\section{Fermi--Dirac correction to the potential profile of the undoped symmetric double gate}

The closed potential profile of an undoped symmetric double-gate body rests on Boltzmann statistics for the electrons. This appendix locates the steps at which that assumption is used, replaces it by Fermi--Dirac statistics, and derives the correction of first order in the ratio of the electron density to the effective density of states. The correction is carried through to the sheet density and the gate voltage, and is evaluated for a silicon body of thickness $10\,\mathrm{nm}$.

\subsection{Premises and conventions}

The body occupies $-t/2\le x\le t/2$ and has uniform permittivity $\varepsilon$ and temperature $T$. The elementary charge $q$ is positive, $k$ is the Boltzmann constant, and the conduction-band edge is $E_c(x)=\mathrm{const}-q\psi(x)$, where $\psi$ is the electrostatic potential. The potential and the electron density at the centre are $\psi_0$ and $n_0$. The premises are the following.
\begin{enumerate}
\item The channel is long, so that Poisson's equation is one-dimensional in $x$.
\item The charge in the body consists of electrons, with no dopants and no holes.
\item The two gates and their oxides are identical and the gates are at the same voltage, so that $\psi$ is even in $x$.
\item The electron Fermi level $E_F$ is constant across the body. The density at each point is that of a three-dimensional parabolic band with the local band edge and an effective density of states $N_c$, without quantisation across the body.
\item The occupation of the band follows the Boltzmann distribution.
\end{enumerate}
Premises 1 to 4 are kept throughout, and premise 5 is the one to be dropped.

With $\eta=(E_F-E_c)/kT$, premise 4 gives
\begin{equation}
n=N_c\,\mathcal{F}_{1/2}(\eta),\qquad
\mathcal{F}_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{y^j\,dy}{1+e^{y-\eta}} .
\label{eq:density}
\end{equation}
In this normalisation $d\mathcal{F}_j/d\eta=\mathcal{F}_{j-1}$. For $z=e^\eta<1$ the occupation factor can be expanded as a geometric series and integrated term by term:
\begin{equation}
\mathcal{F}_j(\eta)=\sum_{l=1}^{\infty}\frac{(-1)^{l+1}z^l}{l^{\,j+1}} .
\label{eq:series}
\end{equation}
Premise 5 amounts to keeping the first term of this series.

We measure potential and position by
\begin{equation}
u=\frac{q(\psi-\psi_0)}{kT},\qquad \xi=bx,\qquad
b=\sqrt{\frac{q^2n_0}{2\varepsilon kT}} ,
\label{eq:scales}
\end{equation}
and a prime denotes $d/d\xi$. By symmetry it suffices to treat $\xi\ge0$. The surface lies at $\xi=\beta=bt/2$, so that
\begin{equation}
n_0=n_t\beta^2,\qquad n_t=\frac{8\varepsilon kT}{q^2t^2} .
\label{eq:nt}
\end{equation}
The local value of $\eta$ is $\eta_0+u$, where $\eta_0$ is its value at the centre.

\subsection{Where the assumption enters}

Under premises 1 to 4, Poisson's equation $d^2\psi/dx^2=qn/\varepsilon$ becomes
\begin{equation}
u''=2g(u),\qquad
g(u)=\frac{n}{n_0}=\frac{\mathcal{F}_{1/2}(\eta_0+u)}{\mathcal{F}_{1/2}(\eta_0)},
\label{eq:poisson}
\end{equation}
with $u(0)=u'(0)=0$. Multiplication by $u'$ and integration from the centre give the first integral
\begin{equation}
u'^2=4\int_0^u g(w)\,dw .
\label{eq:first}
\end{equation}
Premise 5 has not been used so far. It now enters in two places. The first is the response of the density to the potential, which becomes $g=e^u$, independent of $\eta_0$ and $N_c$. Equation~\eqref{eq:first} then reads $u'=2(e^u-1)^{1/2}$. The substitution $e^u=\sec^2\theta$ turns this into $\theta'=1$, so that $\theta=\xi$ and
\begin{equation}
u_B(\xi)=-2\ln\cos\xi,\qquad n_B=n_0\sec^2\xi ,
\label{eq:uB}
\end{equation}
where the subscript $B$ marks the Boltzmann solution. In dimensional form this is the closed profile
\begin{equation}
\psi_B(x)=\psi_0-\frac{2kT}{q}\ln\cos\left(x\sqrt{\frac{q^2n_0}{2\varepsilon kT}}\right),
\label{eq:profile}
\end{equation}
which is finite throughout the body for $\beta<\pi/2$.

The second place is the relation between the centre density and the Fermi level, which becomes $\eta_0=\ln(n_0/N_c)$. This relation does not appear in Eq.~\eqref{eq:profile}, but it is needed to connect $n_0$ with the gate voltage. Dropping premise 5 therefore changes both the shape of the profile and the position of the whole band edge relative to $E_F$.

\subsection{The first correction to the profile}

We compare the two statistics at the same centre density, so that $b$ and $\beta$ are common to both. The small parameter is
\begin{equation}
\delta=\frac{n_0}{2^{3/2}N_c} .
\label{eq:delta}
\end{equation}
Two terms of Eq.~\eqref{eq:series} give $n_0/N_c=z_0(1-z_0/2^{3/2})$, with $z_0=e^{\eta_0}$. Inversion yields $z_0=(n_0/N_c)[1+\delta+O(\delta^2)]$, or
\begin{equation}
\eta_0=\ln\frac{n_0}{N_c}+\delta+O(\delta^2).
\label{eq:eta0}
\end{equation}
At a given density the Fermi level thus lies higher, by $kT\delta$, than its Boltzmann position. The same two terms, inserted in the numerator and denominator of $g$, give
\begin{equation}
g(u)=e^u\left[1-\delta\,(e^u-1)\right]+O(\delta^2).
\label{eq:g}
\end{equation}

Write $u=u_B+\delta\,u_1+O(\delta^2)$. The terms of order $\delta$ in Eq.~\eqref{eq:poisson} come from the change of $e^u$ and from the bracket in Eq.~\eqref{eq:g}. With $e^{u_B}=\sec^2\xi$ they are
\begin{equation}
\mathcal{L}u_1\equiv u_1''-2\sec^2\xi\;u_1=-2\sec^2\xi\,\tan^2\xi ,
\label{eq:linear}
\end{equation}
with $u_1(0)=u_1'(0)=0$. The homogeneous equation has the odd solution $\tan\xi$ and the even solution $1+\xi\tan\xi$, as substitution shows. A particular solution follows from
\begin{equation}
\mathcal{L}\sec^2\xi=4\sec^2\xi\,\tan^2\xi ,
\end{equation}
and is $-\frac12\sec^2\xi$. It is even, so the condition on the slope excludes the odd homogeneous solution. The condition $u_1(0)=0$ fixes the coefficient of the even one at $\frac12$. Hence
\begin{equation}
u_1(\xi)=-\tfrac12\tan\xi\,(\tan\xi-\xi),
\label{eq:u1}
\end{equation}
and the corrected profile is
\begin{equation}
\psi(x)=\psi_0-\frac{kT}{q}\left[2\ln\cos bx
+\frac{\delta}{2}\tan bx\,(\tan bx-bx)\right]+O(\delta^2).
\label{eq:corrected}
\end{equation}
Since $\tan\xi>\xi$ for $0<\xi<\pi/2$, the correction lowers the potential away from the centre. The density follows from Eq.~\eqref{eq:g}:
\begin{equation}
\frac{n}{n_B}=1-\frac{\delta}{2}\tan\xi\,(3\tan\xi-\xi)+O(\delta^2).
\label{eq:n1}
\end{equation}

The series~\eqref{eq:series} has been truncated at every point of the body, and $z$ is largest at the surface. The premise of the expansion is therefore
\begin{equation}
\lambda\equiv\delta\sec^2\beta=\frac{n_B(t/2)}{2^{3/2}N_c}\ll1 ,
\label{eq:lambda}
\end{equation}
a condition on the surface density. The first-order change of $u$ is bounded in magnitude by $\lambda/2$, and the relative change of the density by $3\lambda/2$.

Near the centre $u_1=-\xi^4/6+O(\xi^6)$, with no quadratic term. The reason is that Poisson's equation fixes the curvature at the centre through $n_0$, whatever the statistics. A power series in Eq.~\eqref{eq:poisson} gives
\begin{equation}
u=\xi^2+\frac{\mathcal{F}_{-1/2}(\eta_0)}{\mathcal{F}_{1/2}(\eta_0)}\,\frac{\xi^4}{6}+O(\xi^6),
\end{equation}
and the ratio of Fermi integrals is $1-\delta+O(\delta^2)$. For small $\beta$, the relative change of the potential drop between surface and centre is consequently $-\delta\beta^2/6$.

The absence of a quadratic term belongs to the comparison at equal $n_0$. If the two statistics are compared at equal $\eta_0$, the Fermi--Dirac centre density is lower by the factor $1-\delta$, and $b$ is lower by the factor $1-\delta/2$. With $\xi$ now formed from the Boltzmann density, the rescaling adds $-\delta\,\xi\tan\xi$ to the potential, and the total change is
\begin{equation}
\Delta u\big|_{\eta_0}=-\frac{\delta}{2}\tan\xi\,(\tan\xi+\xi),
\label{eq:fixedeta}
\end{equation}
which begins as $-\delta\,\xi^2$. Here and below, $\Delta$ denotes the Fermi--Dirac value minus the Boltzmann value, and the subscript names the quantity held fixed.

\subsection{Sheet density and gate voltage}

Let $\tau=\tan\beta$ and $\sigma=\sec^2\beta$. Integration of Eq.~\eqref{eq:poisson} across the whole body gives the number of electrons per unit area,
\begin{equation}
N_s=\frac{n_0}{b}\,u'(\beta)=\tfrac12\,n_t\,t\,\beta\,u'(\beta).
\label{eq:Ns}
\end{equation}
Its Boltzmann value is $n_t t\beta\tau$. From Eq.~\eqref{eq:u1},
\begin{equation}
u_1'(\beta)=\tfrac12\,(\tau+\beta\sigma-2\tau\sigma),
\label{eq:slope}
\end{equation}
and division by $u_B'(\beta)=2\tau$ gives, to first order,
\begin{equation}
\frac{\Delta N_s}{N_s}\bigg|_{n_0}
=-\frac{\delta}{4}\left(2\sigma-1-\frac{\beta\sigma}{\tau}\right).
\label{eq:dNn}
\end{equation}
For small $\beta$ this reduces to $-\delta\beta^2/3$.

Each oxide is taken to be free of charge, with capacitance $C_{\mathrm{ox}}$ per unit area, and each gate carries the charge $qN_s/2$ per unit area. The gate voltage $V_G$ is measured from the electron Fermi level of the body. Let $qV_*$ be the work function of the gate minus the electron affinity of the body. Then $q(V_G-V_*)$ is the sum of $E_F-E_c$ at the surface and the energy drop $q^2N_s/2C_{\mathrm{ox}}$ across one oxide:
\begin{equation}
v\equiv\frac{q(V_G-V_*)}{kT}=\eta_0+u(\beta)+2r\beta\,u'(\beta),\qquad
r=\frac{\varepsilon}{C_{\mathrm{ox}}t} .
\label{eq:gate}
\end{equation}
With Boltzmann statistics this becomes
\begin{equation}
v_B(\beta)=\ln\frac{n_t\beta^2}{N_c}-2\ln\cos\beta+4r\beta\tau .
\label{eq:gateB}
\end{equation}

Consider the additional gate voltage needed to hold a given sheet density. The oxide term is then the same for both statistics, but the centre density, and with it $\beta$, must shift. Constancy of $\beta u'(\beta)$ requires
\begin{equation}
2(\tau+\beta\sigma)\,\Delta\beta+\delta\,\beta\,u_1'(\beta)=0 .
\end{equation}
The first two terms of Eq.~\eqref{eq:gate} change through this shift, through Eq.~\eqref{eq:eta0} and through $u_1$:
\begin{equation}
\Delta v=\frac{2(1+\beta\tau)}{\beta}\,\Delta\beta+\delta\,[1+u_1(\beta)] .
\end{equation}
The accompanying change of $\delta$ itself contributes at second order. Eliminating $\Delta\beta$ and using Eqs.~\eqref{eq:u1} and \eqref{eq:slope}, we obtain
\begin{equation}
\Delta V_G\big|_{N_s}=\frac{kT}{q}\,\delta\,G(\beta),\qquad
G(\beta)=\frac{3\tau+\tau^3+\beta\sigma^2}{2(\tau+\beta\sigma)} .
\label{eq:dV}
\end{equation}
This shift is independent of the oxide. The identity
\begin{equation}
G-1=\frac{\sigma\,(\tau-\beta+\beta\tau^2)}{2(\tau+\beta\sigma)}
\end{equation}
shows that $G>1$ for $0<\beta<\pi/2$, and that $G=1+\beta^2/3+O(\beta^4)$. As the profile flattens, the shift tends to the displacement $kT\delta/q$ of a uniform electron gas.

Equation~\eqref{eq:dV} can also be reached without $u_1$. Applied locally, Eq.~\eqref{eq:eta0} adds $kTn/(2^{3/2}N_c)$ to the chemical potential, and hence $kTn^2/(2^{5/2}N_c)$ to the free-energy density. At fixed $N_s$ the free energy $A$ per unit area is stationary with respect to the density profile, so its first-order change may be evaluated with $n_B$:
\begin{equation}
\Delta A=\frac{kT}{2^{5/2}N_c}\int_{-t/2}^{t/2}n_B^2\,dx
=\frac{kT\,n_t^2\,t}{2^{5/2}N_c}\,\beta^3\left(\tau+\frac{\tau^3}{3}\right).
\end{equation}
The derivative of $A$ with respect to $N_s$ is $q(V_G-V_*)$. Dividing $d\Delta A/d\beta$ by $dN_s/d\beta=n_t t(\tau+\beta\sigma)$ gives $kT\delta\,G$, in agreement with Eq.~\eqref{eq:dV}.

At fixed gate voltage the same shift appears as a loss of electrons. Equation~\eqref{eq:gateB} gives the slope
\begin{equation}
m=\frac{dv_B}{d\ln N_s}=\frac{2\tau(1+\beta\tau)}{\tau+\beta\sigma}+4r\beta\tau ,
\end{equation}
and the condition $m\,\Delta N_s/N_s+\delta\,G=0$ yields
\begin{equation}
\frac{\Delta N_s}{N_s}\bigg|_{V_G}=-\frac{\delta\,G}{m} .
\label{eq:dNV}
\end{equation}

\subsection{The solution without expansion in $\delta$}

The remainder left by the first order can be found from Eq.~\eqref{eq:first}. We keep the substitution $e^u=\sec^2\theta$, but $\theta$ no longer equals $\xi$. The first integral becomes $u'=2\tan\theta\,\sqrt{P}$, and the profile is given by the quadrature
\begin{equation}
\xi=\int_0^\theta\frac{d\vartheta}{\sqrt{P(\vartheta)}},\qquad
P(\theta)=\frac{\mathcal{F}_{3/2}(\eta_0+u)-\mathcal{F}_{3/2}(\eta_0)}
{\mathcal{F}_{1/2}(\eta_0)\,\tan^2\theta} .
\label{eq:quadrature}
\end{equation}

This form fixes the sign of the correction at any degeneracy. By Eq.~\eqref{eq:density}, $e^{-\eta}\mathcal{F}_{1/2}(\eta)$ is proportional to the integral of $y^{1/2}/(e^\eta+e^y)$, which decreases as $\eta$ increases. Therefore $g(u)<e^u$ for $u>0$, and the integral in Eq.~\eqref{eq:first} is smaller than $e^u-1=\tan^2\theta$. It follows that $P<1$ and $\theta<\xi$. At equal centre density the Boltzmann profile is thus an upper bound on the Fermi--Dirac profile for $0<\xi<\pi/2$.

When the surface value $z_s$ of $z$ is below unity, Eq.~\eqref{eq:series} gives
\begin{equation}
P(\theta)=\frac{\displaystyle\sum_{l\ge1}(-z_0)^{l-1}\,l^{-5/2}\sum_{p=0}^{l-1}\sec^{2p}\theta}
{\displaystyle\sum_{l\ge1}(-z_0)^{l-1}\,l^{-3/2}} .
\label{eq:P}
\end{equation}
In both numerator and denominator the first term is unity and the $l$th is at most $z_s^{\,l-1}$ in magnitude. Five terms therefore leave a remainder below $z_s^5/(1-z_s)$. To first order $P=1-\frac12\delta\tan^2\theta$, so that $\theta=\xi-\frac14\delta(\tan\xi-\xi)$, and insertion in $u=-2\ln\cos\theta$ recovers Eq.~\eqref{eq:u1}.

\subsection{Size of the correction}

Take $t=10\,\mathrm{nm}$, $n_0=10^{17}\,\mathrm{cm^{-3}}$ and $T=300\,\mathrm{K}$, with the compiled static dielectric constant of silicon, $11.7$ (Ioffe Institute). The band is given an assumed effective density of states $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$. Each oxide has an assumed thickness of $1\,\mathrm{nm}$ and an assumed relative permittivity of $4$, so that $r=0.292$. The corrections below are those of this model. At first order all of them are proportional to $1/N_c$, and the oxide enters through $m$ in Eq.~\eqref{eq:dNV}.

The Boltzmann solution has $1/b=18.3\,\mathrm{nm}$ and $\beta=0.273$. With $kT/q=25.9\,\mathrm{mV}$, the surface potential lies $1.96\,\mathrm{mV}$ above the centre potential. The surface density is $1.08 \times 10^{17}\,\mathrm{cm^{-3}}$ and the sheet density is $1.03 \times 10^{11}\,\mathrm{cm^{-2}}$. The expansion parameters are
\begin{equation}
\delta=0.00118,\qquad \lambda=0.00127,
\end{equation}
so that condition~\eqref{eq:lambda} is met. The remaining factors are $u_1(\beta)=-9.85 \times 10^{-4}$, $G=1.027$ and $m=1.139$.

Table~\ref{tab:fd} compares the first-order results with the quadrature. For the latter, $\eta_0$ is found from Eq.~\eqref{eq:density}, and Eq.~\eqref{eq:quadrature} is solved for $\theta$ at $\xi=\beta$. Five terms are kept in Eq.~\eqref{eq:P}, for which the bound on the remainder is $6.1 \times 10^{-13}$. Equations~\eqref{eq:Ns} and \eqref{eq:gate} then give $N_s$ and $V_G$, and the Boltzmann solution with the same $n_0$, $N_s$ or $V_G$ is subtracted. In every row the relative difference between the two columns is smaller than $2\delta$.

\begin{table}[ht]
\centering
\caption{Fermi--Dirac minus Boltzmann values for the model body.}
\label{tab:fd}
\begin{tabular}{llll}
\hline
Quantity & Held fixed & First order & Quadrature\\
\hline
$\Delta\eta_0$ & $n_0$ & $0.001179$ & $0.001178$\\
$\Delta[\psi(t/2)-\psi_0]$ (mV) & $n_0$ & $-3.002 \times 10^{-5}$ & $-2.998 \times 10^{-5}$\\
$\Delta N_s/N_s$ & $n_0$ & $-3.114 \times 10^{-5}$ & $-3.110 \times 10^{-5}$\\
$\Delta V_G$ (mV) & $N_s$ & $0.03128$ & $0.03128$\\
$\Delta N_s/N_s$ & $V_G$ & $-0.001062$ & $-0.001061$\\
\hline
\end{tabular}
\end{table}

At the given centre density, Fermi--Dirac statistics reduce the potential drop across the half body by the fraction $1.53 \times 10^{-5}$; the small-$\beta$ form $\delta\beta^2/6$ gives $1.47 \times 10^{-5}$. At equal $\eta_0$, Eq.~\eqref{eq:fixedeta} gives a reduction of $0.00237\,\mathrm{mV}$, which is $79$ times the reduction at equal $n_0$.

In the same body, $\lambda$ reaches $1/10$ at $\beta=1.11$, that is at $n_0=1.66 \times 10^{18}\,\mathrm{cm^{-3}}$, where the first-order gate shift of Eq.~\eqref{eq:dV} is $1.4\,\mathrm{mV}$.

At $n_0=10^{17}\,\mathrm{cm^{-3}}$ the two places at which Boltzmann statistics enter carry unequal weight in the gate shift at equal $N_s$. Of the total of $0.0313\,\mathrm{mV}$, the changed relation~\eqref{eq:eta0} between the centre density and the Fermi level supplies $kT\delta/q=0.0305\,\mathrm{mV}$. The changed response of the density to the potential, acting through $u_1$ and $\Delta\beta$, supplies the remaining $(kT/q)\,\delta\,(G-1)=8 \times 10^{-4}\,\mathrm{mV}$. In the comparison at equal $n_0$, the profile departs from Eq.~\eqref{eq:profile} by at most $3.0 \times 10^{-5}\,\mathrm{mV}$, the value reached at the surfaces.

The two contributions to the first-order gate shift at equal $N_s$ are compared with each other and with their sum in the figure, as functions of $n_0$ for $t=10\,\mathrm{nm}$, $T=300\,\mathrm{K}$ and $N_c=3 \times 10^{19}\,\mathrm{cm^{-3}}$. At low density the displacement $kT\delta/q$ of the Fermi level, proportional to $n_0$, supplies nearly the whole shift, while the part due to the changed density response grows as $n_0^2$. The latter steepens further and overtakes the former near $n_0=1.3 \times 10^{18}\,\mathrm{cm^{-3}}$, shortly before $\lambda$ reaches $1/10$ at the marked density.

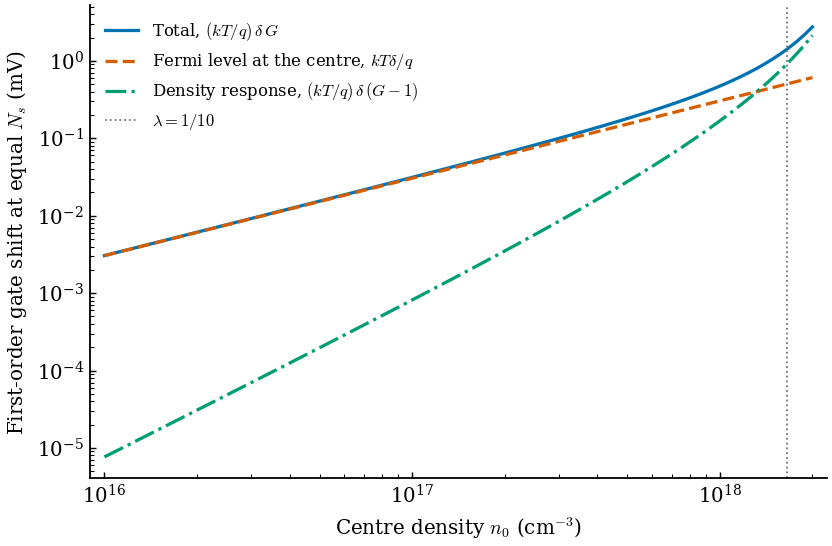

